Energy of a misfit interface between thick crystals: a model of Cu on Ni

Problem

A thick Cu crystal (index a) fills z > 0 and a thick Ni crystal (index b) fills z < 0. Their compiled room-temperature stiffnesses (Blaschke) are

Cu: C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa, C₄₄ = 75.7 GPa
Ni: C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa, C₄₄ = 124.2 GPa.

Treat each crystal (i = a, b) as a linear isotropic solid with the Voigt averages K_i = (C₁₁ + 2C₁₂)/3 and μ_i = (C₁₁ − C₁₂ + 3C₄₄)/5 as bulk and shear moduli. Its Poisson ratio is ν_i = (3K_i − 2μ_i)/(6K_i + 2μ_i).

Along x the unstrained crystals have atomic spacings a > b, which come into register with the period p = ab/(a − b). Define the mean spacing c = 2ab/(a + b) and the misfit f = c/p. For the model assume c = 0.25 nm and f = 0.025. Both crystals are free of stress far from the interface, so the misfit is taken up by one edge dislocation, parallel to y, in each period p.

The disregistry U(x) is the offset of Cu relative to Ni along x, counted from a position of register. The interface transmits no normal stress. Its energy per area V and its shear stress τ = dV/dU are

V = (μc/4π²)[1 − cos(2πU/c)],  τ = (μ/2π) sin(2πU/c),  (1)

with an assumed interface modulus μ = 70 GPa. Energies are counted from unstrained crystals in register. All numerical results belong to this model.

(a) Derive the energy per area E of the dislocation array in plane strain.
(b) Evaluate E. Find also the energy of a square network, for which the same misfit and the same law (1) act independently along x and y.
(c) Find the small-misfit limit of E, bound its error, and give the energy per length of one dislocation.
(d) Use the network energy to bound the equilibrium critical thickness of a Cu film on thick Ni.

Solution

(a) Elastic response. Let the interface carry the shear stress σ_xz = τₖ sin kx, with k > 0. In the upper crystal take the Airy stress function

χ = (τₖ/k) z exp(−kz) cos kx,

which is biharmonic and decays with z. At z = 0 it gives

σ_zz = ∂²χ/∂x² = 0,
σ_xz = −∂²χ/∂x∂z = τₖ sin kx,
σ_xx = ∂²χ/∂z² = −2τₖ cos kx.

With σ_zz = 0, Hooke's law in plane strain reads ε_xx = (1 − ν_a)σ_xx/(2μ_a). Integration over x gives the surface displacement

u_a = −(1 − ν_a)τₖ sin kx/(μ_a k).

The lower crystal feels the opposite traction, so u_b has the opposite sign and contains μ_b and ν_b. The relative displacement u = u_a − u_b therefore has the amplitude

uₖ = −τₖ/(Lk),  1/L = (1 − ν_a)/μ_a + (1 − ν_b)/μ_b.  (2)

Equilibrium. Put a dislocation centre at x = 0, so that U = c/2 + cx/p + u(x) with u odd and periodic. With θ = 2πx/p and φ = 2πU/c,

φ = π + θ + Σ qₙ sin nθ,

where all sums run over n ≥ 1. Harmonic n has the wave number kₙ = 2πn/p and the displacement amplitude uₙ = cqₙ/2π. By (2) its stress amplitude is τₙ = −Lcnqₙ/p. Equating the sum of these stresses to the stress (1) gives

sin φ = −B Σ n qₙ sin nθ,  B = 2πcL/(pμ).  (3)

Try qₙ = (2/n)Aⁿ with 0 < A < 1. The series then sums to

φ = π + θ + 2 arctan[A sin θ/(1 − A cos θ)],

which is equivalent to

exp(iφ) = (A − w)/(1 − Aw),  w = exp(iθ).  (4)

With D = |1 − Aw|², the imaginary part of (4) is sin φ = −(1 − A²) sin θ/D. The geometric series Σ Aⁿ sin nθ = A sin θ/D turns the right side of (3) into −2BA sin θ/D. Hence (3) holds at every θ if

1 − A² = 2BA, that is, A = R − B with R = √(1 + B²).  (5)

Energy of the interface bonds. Expanded in powers of w, the right side of (4) has the constant term A, and every other term averages to zero over a period. Thus ⟨cos φ⟩ = A, where the brackets denote that average, and

E_int = ⟨V⟩ = E₀(1 − A),  E₀ = μc/4π².

Elastic energy. The tractions are −τ on the upper crystal and +τ on the lower one. By Clapeyron's theorem for linear solids, the two crystals together store

E_el = −⟨τu⟩/2 = (L/4) Σ kₙuₙ² = (Lc²/2πp) Σ A²ⁿ/n = −E₀B ln(1 − A²).

The last step uses Lc²/(2πp) = E₀B. Adding the two parts and inserting (5) gives van der Merwe's energy,

E = (μc/4π²)[1 + B − R − B ln(2BR − 2B²)].  (6)

(b) The isotropic constants are

Cu: K_a = 136.9 GPa, μ_a = 54.8 GPa, ν_a = 0.323
Ni: K_b = 186.0 GPa, μ_b = 93.2 GPa, ν_b = 0.285.

From (2),

1/L = 0.0123 GPa⁻¹ + 0.00767 GPa⁻¹, so L = 50.0 GPa.

The dislocation period is p = c/f = 10 nm. Then

B = 2π × 0.25 nm × 50.0 GPa/(10 nm × 70 GPa) = 0.112,
R = 1.0063,  A = 0.8941,
E₀ = 70 GPa × 0.25 nm/4π² = 0.443 J/m².

The two contributions are

E_int = 0.443 J/m² × 0.106 = 0.0469 J/m²,
E_el = 0.443 J/m² × 0.180 = 0.0799 J/m².

One array therefore has E = 0.127 J/m², of which 63 % is elastic.

In the square network the interface energies of the two arrays add by assumption. Each cross term of the elastic energy density is a function of x with zero mean times a function of y with zero mean, so it averages to zero. The network energy is

2E = 0.254 J/m².

(c) By (5), ln(1 − A²) = ln 2B + ln A, and ln A = −arsinh B. Equation (6) becomes

E/E₀ = B(1 − ln 2B) + g(B),  g(B) = 1 − R + B arsinh B.

Here g(0) = 0 and dg/dB = arsinh B, which lies between 0 and B. Therefore 0 < g < B²/2. Since B = 2πfL/μ, small misfit means B ≪ 1, and the limiting form is

E_lim = (Lcf/2π)[1 + ln(μ/(4πLf))],  0 < E − E_lim < E₀B²/2.  (7)

With the data,

E_lim = 0.0497 J/m² × 2.49 = 0.124 J/m².

This lies 2.2 % below E, and the difference respects the bound E₀B²/2 = 0.00279 J/m². The assumed modulus μ enters (7) through the logarithm: doubling it raises E_lim by (Lcf/2π) ln 2 = 0.0345 J/m².

The limiting form E_lim follows E closely at small misfit and falls ever further below it as f grows. The plot shows both against f, together with the parts E_el and E_int of E, at fixed c = 0.25 nm, L = 50.0 GPa and μ = 70 GPa. The elastic part is the larger one at the marked misfit f = 0.025, but it levels off at larger f, where the energy of the interface bonds overtakes it.

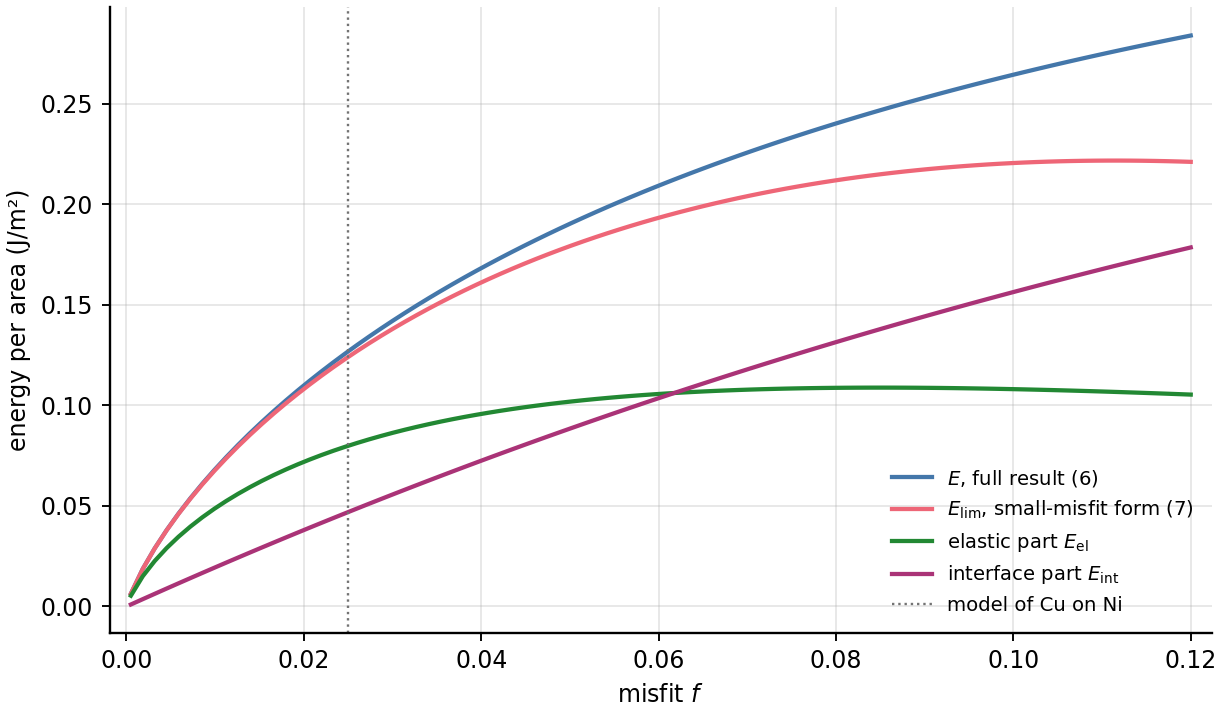

To find the core of one dislocation, define ζ = cL/μ, so that θ = Bx/ζ. As B → 0 at fixed x, A = 1 − B and w = 1 + iBx/ζ to first order, and (4) tends to

φ = π + 2 arctan(x/ζ).

Half of the slip c thus occurs within |x| < ζ, and the core half-width is ζ = 0.178 nm.

There is one dislocation per width p, so its energy per length is pE = 7.91 eV/nm. The limiting form is

pE_lim = (Lc²/2π)[1 + ln(p/(4πζ))] = 7.74 eV/nm.

For equal elastic constants in the two crystals the prefactor reduces to μ_a c²/[4π(1 − ν_a)], that of an edge dislocation with Burgers vector c.

(d) Consider a Cu film of thickness h with a free upper surface. Define the equilibrium critical thickness h_c as the largest h at which the coherent film is the state of lowest energy.

In the coherent state U = 0 everywhere, so V = 0 and du/dx = −f. The thick substrate stays unstrained, and the film carries the strain −f along both x and y. With σ_zz = 0 its energy per area is

E_coh = Mf²h,  M = 2μ_a(1 + ν_a)/(1 − ν_a) = 214 GPa.

As a trial state with dislocations, take the displacement field of the square network and remove the Cu above z = h. The removed material has a non-negative energy density, so the trial state has an energy of at most 2E. The lowest energy of the film cannot exceed that of the trial state. The coherent film is therefore not the lowest state once Mf²h > 2E, and for the model

h_c ≤ 2E/(Mf²) = (0.254 J/m²)/(0.134 GPa) = 1.89 nm.